# Which curve mistakes drift for faster growth?

A crystal freezes from a stirred melt holding a little dissolved impurity, and an electric current makes that impurity drift. The effective coefficient $k$ is the impurity concentration in the solid divided by that in the stirred melt; $k_0$ is the same ratio taken right at the front.

Two accounts compete. In one, drift stops at the front, because atoms built into the crystal no longer move through it. In the other, drift merely adds to the growth speed. Both are calculated for a steady, unstirred film of thickness $\delta$ at the front. Here $w$ is the drift velocity, $D$ the diffusivity in the melt, and $\Delta=f\delta/D$ for growth speed $f$.

**Task:** cover the legends. From shape alone, decide which line style belongs to which account, then choose the solute you would use to test them.

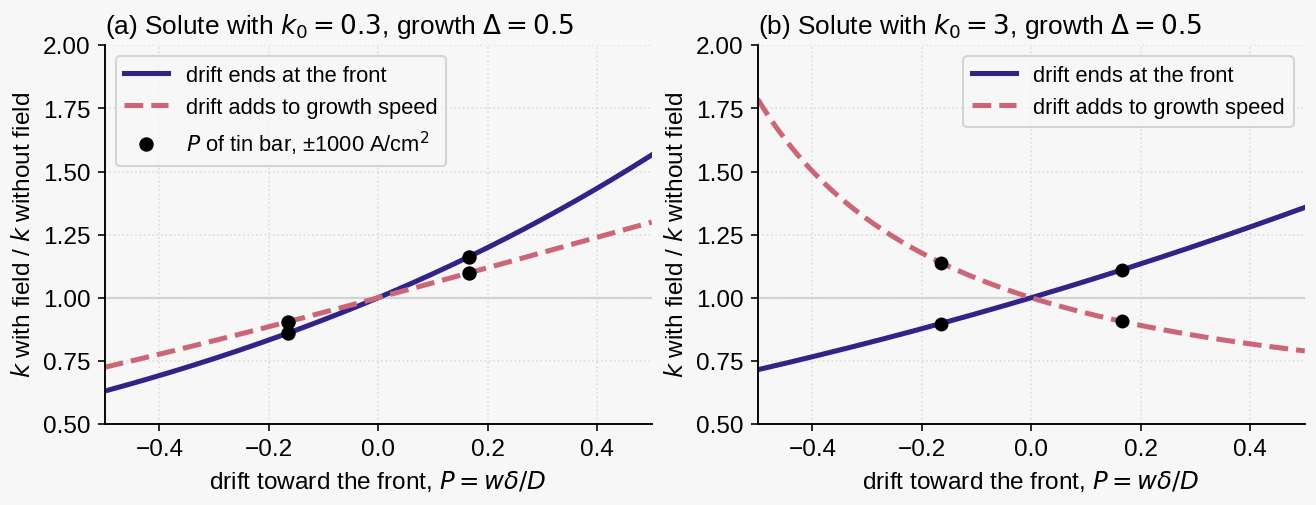

## Line of reasoning

Panel (a) does not settle the matter by direction, since both curves climb. Panel (b) does: one line style keeps its direction and the other turns over.

Faster growth gives diffusion less chance to even out the film, so it drives $k$ toward 1. A solute with $k_0=0.3$ starts below 1 and must rise; one with $k_0=3$ starts above 1 and must fall. The style that reverses between the panels is therefore the growth-speed account.

Drift that ends at the front delivers extra solute which the crystal cannot pass on by drift. The solid is enriched whatever $k_0$ is, so this style rises in both panels.

## The measurement

Choose the solute with $k_0=3$. Freeze it under both current directions, with equal current strength, growth speed and stirring, and divide $k$ for drift toward the front by $k$ for drift away.

The black points show what to expect at the drift estimated for a thin tin bar, using rough material values and an invented solute. On the solid curve in (b) the quotient is about $1.11/0.90\approx1.2$. Form it from the dashed points too: its position relative to 1 gives the verdict, and the distance between the two quotients tells you how much error the analysis can bear.

With $k_0=0.3$ the quotients are about 1.35 and 1.2, both above 1. A film thinner than assumed could lower the first to the second, so that test would need $\delta$ to be well known. The test in (b) needs only a direction.

Two controls protect it:

- **Drift direction.** Find it separately, by passing current through a fully liquid column of the same alloy and seeing which end gains solute. A wrong sign would exchange the verdicts.
- **Growth speed.** Heat released or absorbed at the front changes sign with the current and can briefly alter the real growth speed, imitating the dashed account. Sample only after steady growth has returned.